Second-order piezoelectric coefficient of a c-plane wurtzite layer under biaxial strain

Result

A wurtzite layer with its c axis normal to the surface is strained equally in both in-plane directions, ε₁ = ε₂ = ε, and its surface is free of stress. Let the strain-induced polarisation along c be

P₃ = Σⱼ e₃ⱼ εⱼ + (1/2) Σⱼₖ B₃ⱼₖ εⱼ εₖ.   (1)

For linear elasticity the strain along c is ε₃ = −qε, with q = 2C₁₃/C₃₃, and

P₃ = Aε + βε²,   (2)

A = 2e₃₁ − q e₃₃,   (3)

β = B₃₁₁ + B₃₁₂ − 2q B₃₁₃ + q² B₃₃₃/2.   (4)

At fixed e₃₁ and e₃₃, the response to changes of ε, q and the B₃ⱼₖ is, to first order in those changes,

ΔP₃ = (A + 2βε) Δε + ε ΔA + ε² Δβ,   (5)

ΔA = −e₃₃ Δq,   (6)

Δβ = ΔB₃₁₁ + ΔB₃₁₂ − 2q ΔB₃₁₃ + (q²/2) ΔB₃₃₃ + (qB₃₃₃ − 2B₃₁₃) Δq.   (7)

If the stress along c contains a further term Dε₃²/2, the coefficient A is unchanged and the coefficient of ε² becomes

β′ = β + e₃₃ r,   r = −q²D/(2C₃₃).   (8)

Conventions and premises

Axis 3 points along +c, taken from cation to anion along the bond parallel to c, and axes 1 and 2 lie in the basal plane. Strains carry Voigt indices, are measured from the relaxed lattice of the layer and are positive in tension. The Cⱼₖ are elastic stiffnesses. The double sum in (1) runs over both orders of j and k, with B₃ⱼₖ = B₃ₖⱼ.

P₃ is the change of polarisation from the unstrained state at zero electric field, counted as charge per unit area of the strained layer. It excludes the spontaneous polarisation. Equation (1) is taken as the constitutive law, with constant coefficients and no higher terms. The stress is taken to depend on the strain alone, with no term in the electric field. The layer is uniform, has the hexagonal point group of wurtzite and is coherent with a thick, unstrained GaN substrate.

With +c pointing from the substrate into the layer, the bound charge density −div P places a strain-induced sheet charge −P₃ at their interface. In units of the elementary charge e, this is the signed sheet density

N = −P₃/e = −Aε(1 + ρ)/e,   ρ = βε/A.   (9)

Here A ≠ 0 is supposed, and ρ is the ratio of the quadratic term to the linear term.

Proof

Symmetry. A rotation by 60° about c is a symmetry of the crystal and leaves P₃ unchanged. It also leaves ε₁ + ε₂ and ε₃ unchanged, while it turns the pair (ε₁ − ε₂, ε₆) through 120°. No nonzero linear function of that pair survives such a turn. Hence P₃ contains no term linear in ε₁ − ε₂, whether alone or multiplied by ε₁ + ε₂ or by ε₃. At zero shear, P₃ is therefore symmetric under exchange of ε₁ and ε₂:

e₃₂ = e₃₁,   B₃₂₂ = B₃₁₁,   B₃₂₃ = B₃₁₃.

The same argument applied to the normal stress σ₃ gives C₂₃ = C₁₃.

Elasticity. Equal biaxial strain has ε₆ = 0. The free surface requires σ₃ = σ₄ = σ₅ = 0. Since σ₄ = C₄₄ε₄ and σ₅ = C₄₄ε₅, the other two shears vanish as well. The remaining condition is

σ₃ = 2C₁₃ε + C₃₃ε₃ = 0,

which gives ε₃ = −qε.

Substitution. In the double sum the index pairs 11 and 22 each contribute B₃₁₁ε², and the pairs 12 and 21 each contribute B₃₁₂ε². The four pairs 13, 31, 23 and 32 each contribute B₃₁₃εε₃, and the pair 33 contributes B₃₃₃ε₃². With the factor 1/2, equation (1) becomes

P₃ = 2e₃₁ε + e₃₃ε₃ + (B₃₁₁ + B₃₁₂)ε² + 2B₃₁₃εε₃ + B₃₃₃ε₃²/2.   (10)

Setting ε₃ = −qε and collecting powers of ε gives (2), (3) and (4). Their differentials are (5), (6) and (7).

Nonlinear stress. With the added term, the free surface requires

2C₁₃ε + C₃₃ε₃ + Dε₃²/2 = 0.

The root that vanishes with ε is

ε₃ = [√(C₃₃² − 4DC₁₃ε) − C₃₃]/D.   (11)

Write it as ε₃ = −qε + rε² + O(ε³). The terms of order ε² in the stress condition give C₃₃r + Dq²/2 = 0, which fixes r. In (10) the correction rε² enters at second order through e₃₃, and at third and higher order through the B₃ⱼₖ. This proves (8).

Model barrier

A model layer stands for an Al0.5Ga0.5N barrier on GaN. All its parameters are assumed, and the numerical results are those of the model. The substrate is unstrained, so its elastic and piezoelectric constants do not enter.

The assumed mismatch strain is ε = fx, with f = 0.024 and aluminium fraction x = 0.5, so that ε = 0.0120. The assumed coefficients are

C₁₃ = 100 GPa,   C₃₃ = 400 GPa,

e₃₁ = −0.5 C/m²,   e₃₃ = 1.1 C/m²,

B₃₁₁ = 5 C/m²,   B₃₁₂ = 3 C/m²,   B₃₁₃ = 2 C/m²,   B₃₃₃ = −24 C/m².

They give q = 0.500 and A = −1.55 C/m². The in-plane part of (4), B₃₁₁ + B₃₁₂, is 8 C/m². The mixed part is −2 C/m² and the axial part is −3 C/m². Their sum is β = 3 C/m².

The linear term of P₃ is −0.0186 C/m² and the quadratic term is 4.32 × 10⁻⁴ C/m², so ρ = −0.0232. The quadratic term opposes the linear one. The reference sheet density is positive, N₀ = 1.134 × 10¹³ cm⁻².

Question

In which direction, and by how much, does N move under each of the following changes? Each is made separately, starting from the reference state.

1. The aluminium fraction rises to 0.6, with the coefficients held fixed.
2. The strain changes from tension to an equal compression.
3. The c axis of both crystals is reversed.
4. C₁₃ rises by 10 %.
5. B₃₁₃ rises by 1 C/m².
6. The layer stiffens under compression along c, with an assumed D = −3000 GPa.

Change 1: larger mismatch

Reasoning. The strain is multiplied by λ = 1.20. The linear term grows by the factor λ and the opposing quadratic term by λ². Thus N rises, but by a smaller fraction than the strain. From (5) and (9),

ΔN/N₀ ≈ [(1 + 2ρ)/(1 + ρ)] Δε/ε.

The bracket is 0.976, which predicts a rise of 19.5 %.

Calculation. At ε = 0.0144, equation (2) gives N = 1.354 × 10¹³ cm⁻², a rise of 19.4 %. The difference from the prediction comes from the term β(Δε)², which (5) omits. The coefficient β is unchanged, while ρ grows in magnitude to −0.0279.

Change 2: compression in place of tension

Reasoning. The linear term is odd in ε and the quadratic term is even. Reversing the strain therefore reverses the dominant term, and N becomes negative. The two terms now have the same sign, so the magnitude of N increases. From (9),

N/N₀ = −(1 − ρ)/(1 + ρ) ≈ −(1 − 2ρ),

where the last form is of first order in ρ. The predicted gain in magnitude is 2|ρ|, or 4.65 %.

Calculation. Equation (2) at ε = −0.0120 gives N = −1.188 × 10¹³ cm⁻², larger in magnitude than N₀ by 4.76 %. The sum of the polarisations in tension and compression, P₃(ε) + P₃(−ε) = 2βε², contains β and is free of A.

Change 3: reversed polarity

Reasoning. Turning the crystal through 180° about axis 1 leaves the three normal strains as they were. In the crystal's own axes P₃ is therefore unchanged. Since +c now points into the substrate, the interface charge is +P₃. Both terms of N reverse together, so N changes sign and keeps its magnitude.

Calculation. N = P₃/e = −1.134 × 10¹³ cm⁻². Changes 2 and 3 both reverse the linear term of N. Change 2 leaves the quadratic term unchanged, while change 3 reverses it. Their results differ by 2βε²/e = 5.39 × 10¹¹ cm⁻².

Change 4: larger C₁₃

Reasoning. A larger C₁₃ raises q, here by Δq = 0.0500, so the stretched layer contracts more along c. With e₃₃ > 0, equation (6) makes A more negative. Because B₃₃₃ < 0 and B₃₁₃ > 0, the slope in (7),

dβ/dq = qB₃₃₃ − 2B₃₁₃ = −16 C/m²,

is negative, and the opposing quadratic term weakens. Both effects raise N. Equations (5) to (7) predict

ΔN/N₀ ≈ [−e₃₃ + (qB₃₃₃ − 2B₃₁₃)ε] Δq/[A(1 + ρ)],

a rise of 4.27 %. In relative terms β should respond more strongly than A, since (q/β) dβ/dq = −2.67 whereas (q/A) dA/dq = 0.355.

Calculation. At q = 0.550, equations (3) and (4) give A = −1.605 C/m² and β = 2.17 C/m². The magnitude of A has risen by 3.55 %, and β has fallen by 27.7 %. The sheet density is 1.183 × 10¹³ cm⁻², a rise of 4.29 %. The quadratic term supplies 15.3 % of this change, although its magnitude is 2.38 % of that of the reference polarisation.

A further increase of q takes β through zero. The positive root of (4) is

q* = [2B₃₁₃ − √(4B₃₁₃² − 2B₃₃₃(B₃₁₁ + B₃₁₂))]/B₃₃₃ = 0.667,

reached at C₁₃ = 133 GPa. There P₃ is linear in ε although none of the four B coefficients vanishes. Beyond that point the quadratic term reinforces the linear one in tension.

Change 5: larger B₃₁₃

Reasoning. B₃₁₃ multiplies the product εε₃, which is negative because the layer contracts along c when it is stretched in the plane. Raising B₃₁₃ therefore lowers β, makes P₃ more negative and raises N. By (7), Δβ = −2q ΔB₃₁₃, and

ΔN/N₀ = ε Δβ/[A(1 + ρ)],

a rise of 0.793 %.

Calculation. Equation (4) gives β = 2 C/m², and N = 1.143 × 10¹³ cm⁻². Prediction and calculation coincide because P₃ is linear in each B₃ⱼₖ. The same increment applied to B₃₁₁ or B₃₁₂ would enter β with weight 1, and applied to B₃₃₃ with weight q²/2 = 0.125. Each of those three changes would lower N.

Change 6: nonlinear elasticity

Reasoning. The tangent stiffness along c is C₃₃ + Dε₃. With D and ε₃ both negative it exceeds C₃₃, so the layer contracts less than Hooke's law requires. The negative contribution e₃₃ε₃ shrinks in magnitude and N falls. Equation (8) gives r = 0.938 and β′ = 4.03 C/m², which exceeds β by 34.4 %. To this order,

ΔN/N₀ ≈ e₃₃ r ε/[A(1 + ρ)],

a fall of 0.817 %.

Calculation. Equation (11) gives ε₃ = −0.005871, against −0.006000 for linear elasticity. Inserting it in (10) gives N = 1.124 × 10¹³ cm⁻², a fall of 0.918 %. The difference from the prediction consists of the terms of order ε³ and higher that arise when (11) is inserted in (10).

Comparison of the responses

Change | Coefficient of ε² (C/m²) | N/N₀ predicted | N/N₀ calculated
1. Larger mismatch | 3 | 1.1952 | 1.1943
2. Compression | 3 | -1.0465 | -1.0476
3. Reversed polarity | 3 | −1 | -1.0000
4. Larger C₁₃ | 2.17 | 1.0427 | 1.0429
5. Larger B₃₁₃ | 2 | 1.0079 | 1.0079
6. Nonlinear elasticity | 4.03 | 0.9918 | 0.9908

The first three changes move N at fixed A and β. Change 4 alters both coefficients, and changes 5 and 6 alter the coefficient of ε² at fixed A. By (7) and (8), the elastic term D has the same effect on that coefficient as a shift ΔB₃₁₃ = −e₃₃r/(2q), which is −1.03 C/m² in the model. The slope and curvature of P₃(ε) at ε = 0 therefore cannot distinguish elastic from piezoelectric nonlinearity, and identifying the coefficient of ε² with (4) rests on the premise of linear elasticity.

Elastic and piezoelectric nonlinearity are compared in the plot of P₃ − Aε against ε, which shows the layer with D = −3000 GPa, the linearly elastic layer with ΔB₃₁₃ = −1.03 C/m², and the reference layer, all with A = −1.55 C/m². The first two curves have the same curvature at ε = 0 and rise above the reference parabola together. They separate only through terms of order ε³ and higher, which put the curve for nonlinear elasticity above β′ε² in tension and below it in compression.

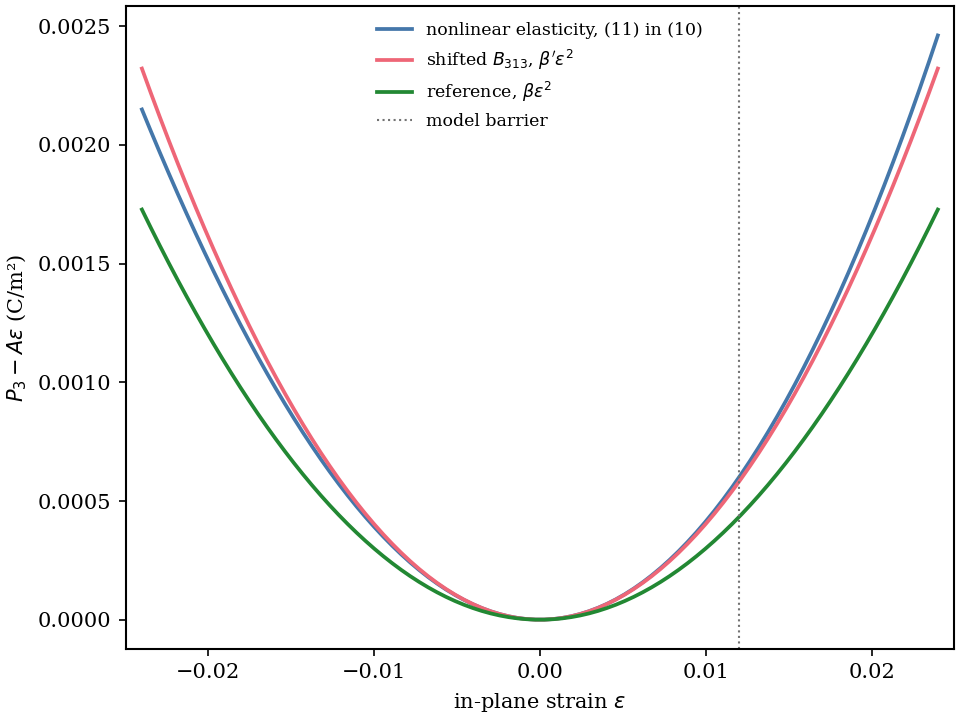

